# When does a screened donor stop binding its electron?

A donor in a doped semiconductor attracts an electron with a Coulomb force. Mobile electrons screen that force, and screening grows with their density $n$. This guide derives the density at which the bound state disappears. At each **Predict** line, cover what follows and try the step yourself.

## 1. Premises and conventions

- The host is a uniform medium of relative permittivity $\varepsilon$. Its conduction band has one isotropic parabolic valley of mass $m$ and twofold spin degeneracy.
- The mobile electrons form a degenerate gas at zero temperature, of mean density $n$, neutralised by a uniform positive background.
- One donor of charge $+e$ is added. The gas responds statically, in the linearised Thomas–Fermi approximation, with exchange and correlation left out. Linearisation is kept at every distance as a premise of the model.
- "Bound" means an energy below zero, the bottom of the band far from the donor.

SI units are used, with $e>0$ and two abbreviations:

$$e_s^2=\frac{e^2}{4\pi\varepsilon_0\varepsilon},\qquad a=\frac{\hbar^2}{m e_s^2}.$$

Here $a$ is the effective Bohr radius. The Mott criterion in this model is a consistency question: if all $n$ electrons are mobile and screen, can the donor still capture one? The critical density $n_c$ is the density at which the answer changes from yes to no.

## 2. The screened potential

Let $\Phi(r)$ be the electrostatic potential around the donor, with $\Phi\to0$ far away. In equilibrium the electrochemical potential is the same everywhere:

$$E_F\big(n+\delta n(r)\big)-e\Phi(r)=E_F(n),\qquad E_F(n)=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m}.$$

**Predict:** what is $\delta n$ to first order in $\Phi$?

Expanding the first term gives $\delta n=(dn/dE_F)\,e\Phi$. Since $n\propto E_F^{3/2}$, the derivative is $dn/dE_F=3n/(2E_F)$. Poisson's equation contains the donor and the extra electrons:

$$\nabla^2\Phi=-\frac{e}{\varepsilon_0\varepsilon}\big[\delta(\mathbf r)-\delta n\big]
\quad\Longrightarrow\quad
\nabla^2\Phi-k^2\Phi=-\frac{e}{\varepsilon_0\varepsilon}\,\delta(\mathbf r),$$

$$k^2=\frac{e^2}{\varepsilon_0\varepsilon}\,\frac{3n}{2E_F}.$$

Away from the origin, $r\Phi$ obeys $(r\Phi)''=k^2\,r\Phi$. The decaying solution is $r\Phi\propto e^{-kr}$, and the point charge at the origin fixes the prefactor. An electron therefore has the potential energy

$$V(r)=-e\Phi(r)=-\frac{e_s^2}{r}\,e^{-kr}.$$

Now express $k$ through the density. With $k_F=(3\pi^2n)^{1/3}$, the density of states is $3n/(2E_F)=mk_F/(\pi^2\hbar^2)$, so

$$k^2=4\pi e_s^2\,\frac{mk_F}{\pi^2\hbar^2}=\frac{4k_F}{\pi a}.$$

Define the dimensionless screening strength $\kappa=ka$. Because $(3\pi^2)^{1/3}/\pi=(3/\pi)^{1/3}$,

$$\boxed{\;\kappa^2=4\left(\frac3\pi\right)^{1/3}n^{1/3}a\;}$$

Thus $\kappa$ grows as $n^{1/6}$. A threshold in $\kappa$ translates into one density, with binding on its low-density side.

## 3. The 1s trial function

Measure lengths in $a$ and energies in $e_s^2/a$, and write $\rho=r/a$. The Hamiltonian becomes

$$H=-\tfrac12\nabla^2-\frac{e^{-\kappa\rho}}{\rho}.$$

Take the normalised trial function $\psi=\sqrt{x^3/\pi}\,e^{-x\rho}$ with a free parameter $x>0$.

**Predict:** how does screening change the hydrogenic energy $x^2/2-x$?

The kinetic energy does not involve $\kappa$:

$$\langle T\rangle=\tfrac12\int|\nabla\psi|^2\,d^3\rho=\frac{x^2}{2}.$$

The potential energy is

$$\langle V\rangle=-4x^3\int_0^\infty\rho\,e^{-(2x+\kappa)\rho}\,d\rho=-\frac{4x^3}{(2x+\kappa)^2}.$$

The trial energy is therefore

$$E(x)=\frac{x^2}{2}-\frac{4x^3}{(2x+\kappa)^2},$$

which returns $x^2/2-x$ at $\kappa=0$.

**Predict:** for which $\kappa$ can some choice of $x$ make this negative?

Use $(2x+\kappa)^2-8x\kappa=(2x-\kappa)^2$ to rewrite the energy:

$$E(x)=\frac{x^2}{2}\left(1-\frac1\kappa\right)+\frac{x^2(2x-\kappa)^2}{2\kappa(2x+\kappa)^2}.$$

The second term is never negative. If $\kappa\ge1$, the first term is not negative either, so no $x$ gives binding. If $\kappa<1$, choose $x=\kappa/2$; the second term vanishes and

$$E(\kappa/2)=-\frac{\kappa(1-\kappa)}{8}<0.$$

The 1s trial function binds if and only if $\kappa<1$.

**Predict:** does this prove that the donor has no bound state for $\kappa\ge1$?

It does not. A variational energy is an upper bound to the ground-state energy. A negative value proves binding, while a nonnegative value leaves the question open. The true threshold $\kappa_c$ satisfies $\kappa_c\ge1$, and locating it requires a wider class of functions.

## 4. The true threshold as an eigenvalue

The potential vanishes at infinity, so the continuous spectrum starts at zero. By the min–max principle, a bound state exists if and only if some normalisable function has a negative expectation value of $H$. Angular momentum $l\ge1$ adds a nonnegative centrifugal term to the radial energy. It is therefore enough to examine $l=0$.

Write $\psi=u(\rho)/(\sqrt{4\pi}\,\rho)$ with $u(0)=0$, and change the variable to $s=\kappa\rho$. Then

$$\langle\psi|H|\psi\rangle=\frac{\kappa}{2}\int_0^\infty u'(s)^2\,ds-\int_0^\infty\frac{e^{-s}}{s}\,u(s)^2\,ds.$$

This is negative exactly when

$$\frac{\displaystyle\int_0^\infty \frac{e^{-s}}{s}\,u^2\,ds}{\displaystyle\int_0^\infty u'^2\,ds}>\frac{\kappa}{2}.$$

Hence $\kappa_c=2\mu_1$, where $\mu_1$ is the largest value the ratio can approach.

**Predict:** must $u$ vanish at infinity in this ratio?

It need not. Suppose a function with finite $\int u'^2ds$ satisfies the strict inequality. Cut it at a large distance $S$, where it has the value $u(S)$, and let it fall linearly to zero over a length $L$. This adds $u(S)^2/L$ to the denominator, which tends to zero as $L$ grows, and adds nothing negative to the numerator. For large enough $S$, and then large enough $L$, the inequality survives and the function is normalisable.

This freedom suggests the trial function $u=1-e^{-s}$, which saturates at large $s$. Frullani's integral, for positive $\alpha$ and $\beta$, is

$$\int_0^\infty\frac{e^{-\alpha s}-e^{-\beta s}}{s}\,ds=\ln\frac{\beta}{\alpha}.$$

Applying it twice gives the numerator $\ln2-\ln(3/2)=\ln(4/3)$. The denominator is $\int_0^\infty e^{-2s}ds=1/2$. Therefore

$$\kappa_c\ge4\ln\tfrac43,$$

which equals 1.151. One function without any adjustable parameter already proves binding beyond the limit of the 1s function.

## 5. Closing in from both sides

More functions raise the lower bound. Take $u_j=1-e^{-js}$ for $j=1,\dots,6$. The denominator and numerator of the ratio become quadratic forms with the matrices

$$T_{ij}=\int_0^\infty u_i'u_j'\,ds=\frac{ij}{i+j},$$

$$W_{ij}=\int_0^\infty\frac{e^{-s}}{s}\,u_iu_j\,ds=\ln\frac{(1+i)(1+j)}{1+i+j}.$$

The second result follows from Frullani's integral after grouping the four exponentials into two differences. Solving $Wc=\tau\,Tc$ gives six values $\tau_1\ge\tau_2\ge\dots\ge\tau_6$, and $\kappa_c\ge2\tau_1$.

**Predict:** what would supply an upper bound?

A sum rule does so. Put $v=u'$, so that $u(s)=\int_0^s v(t)\,dt$. The numerator becomes

$$\int_0^\infty\!\!\int_0^\infty v(t)\,B(t,t')\,v(t')\,dt\,dt',\qquad B(t,t')=E_1\big(\max(t,t')\big),$$

where $E_1(t)=\int_t^\infty e^{-s}s^{-1}ds$. The denominator is $\int v^2dt$, so $\mu_1$ is the largest eigenvalue of the operator $B$. The numerator is nonnegative for every $v$, so all eigenvalues $\mu_1\ge\mu_2\ge\dots$ of $B$ are nonnegative. The sum of their squares is the double integral of $B^2$:

$$\sum_n\mu_n^2=2\int_0^\infty t\,E_1(t)^2\,dt=2\int_0^\infty t\,e^{-t}E_1(t)\,dt.$$

The last step is an integration by parts with $E_1'=-e^{-t}/t$; the boundary terms vanish. Insert the definition of $E_1$ and exchange the order of integration:

$$\int_0^\infty t\,e^{-t}E_1(t)\,dt=\int_0^\infty\frac{e^{-s}}{s}\big[1-(1+s)e^{-s}\big]ds=\ln2-\tfrac12.$$

Consequently $\sum_n\mu_n^2=2\ln2-1$. This finite sum also shows that $B$ is a Hilbert–Schmidt operator, with a discrete set of nonzero eigenvalues.

By the min–max principle, each $\tau_n$ lies at or below the corresponding $\mu_n$. Subtracting the squares of $\tau_2,\dots,\tau_6$ from the sum rule therefore removes no more than the true higher eigenvalues contribute. The result is a two-sided bound:

$$2\tau_1\;\le\;\kappa_c\;\le\;2\left[2\ln2-1-\sum_{n=2}^{6}\tau_n^2\right]^{1/2}.$$

Diagonalising the six-by-six problem gives a lower edge of 1.191 and an upper edge of 1.192.

## 6. From screening strength to density

**Predict:** if the threshold in $\kappa$ rises by a small fraction, by how many times that fraction does the critical density rise?

Invert the boxed relation for a threshold value $\kappa_*$:

$$n_c^{1/3}a=\frac{\kappa_*^2}{4}\left(\frac\pi3\right)^{1/3},\qquad
n_c=\frac{\pi}{3a^3}\left(\frac{\kappa_*^2}{4}\right)^3.$$

The density goes as $\kappa_*^6$, so the factor is six. This is why the difference between the trial threshold and the true threshold matters.

The same result can be stated with the density parameter $r_s$, defined by $\tfrac{4\pi}{3}(r_sa)^3n=1$. Substitution gives

$$r_s=\left(\frac{3}{4\pi}\right)^{1/3}\frac{1}{n^{1/3}a}=\frac{(12/\pi)^{2/3}}{\kappa^2}.$$

A larger $r_s$ means a more dilute gas, so binding requires $r_s$ above its threshold value.

| Threshold used | $\kappa_*$ | $n_c^{1/3}a$ | $r_s$ |
|---|---:|---:|---:|
| 1s trial function | 1 | 0.254 | 2.44 |
| Saturating function $1-e^{-s}$ | 1.15 | 0.336 | 1.85 |
| Lower edge for the true threshold | 1.19 | 0.360 | 1.72 |
| Upper edge for the true threshold | 1.19 | 0.361 | 1.72 |

The first row is the variational Mott criterion. The last two rows enclose the criterion for the screened potential itself.

## 7. Numerical illustration: a model of Si:P

Take phosphorus-doped silicon at its given critical density of 3.7 × 10¹⁸ cm$^{-3}$. The static dielectric constant is 11.7, a compiled value for 300 K (Ioffe Institute), used here as the permittivity of the zero-temperature model. The single isotropic valley has an assumed mass of 0.3 electron masses. The results below belong to this model.

The effective Bohr radius is

$$a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m e^2},$$

which gives 2.06 nm. At the given density, $n^{1/3}a$ is 0.319, $r_s$ is 1.94, and the screening length $1/k$ is 1.84 nm.

**Predict:** the screening strength $\kappa$ comes out as 1.121. Is the donor's electron bound?

The 1s function says nothing decisive, because $\kappa>1$ and its energy cannot be negative. The saturating function settles the matter: $\kappa$ lies below $4\ln(4/3)$, so the model donor still has a bound state at this density.

The corresponding critical densities are:

- 1.86 × 10¹⁸ cm$^{-3}$ from the 1s trial function;
- between 5.30 × 10¹⁸ and 5.33 × 10¹⁸ cm$^{-3}$ from the two-sided bound on the true threshold.

The given density lies between the trial result and the true threshold of the model. This placement depends on the assumed mass, because $a\propto\varepsilon/m$ makes $n_c\propto(m/\varepsilon)^3$. With the permittivity held fixed, the 1s criterion would reproduce the given density for a mass of 0.377 electron masses. The lower edge of the true threshold would do so for 0.266 electron masses.

The plot below shows both critical densities against the mass, with the permittivity held at 11.7. Between the two curves the model donor still binds its electron, although the 1s function cannot show it. At the assumed mass of 0.3 electron masses, the given density lies in this region.

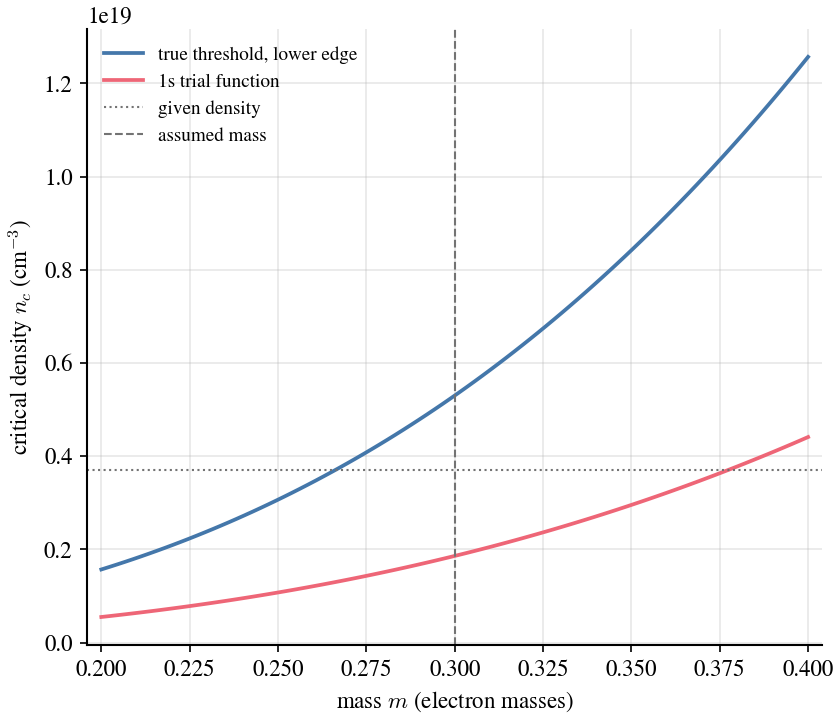

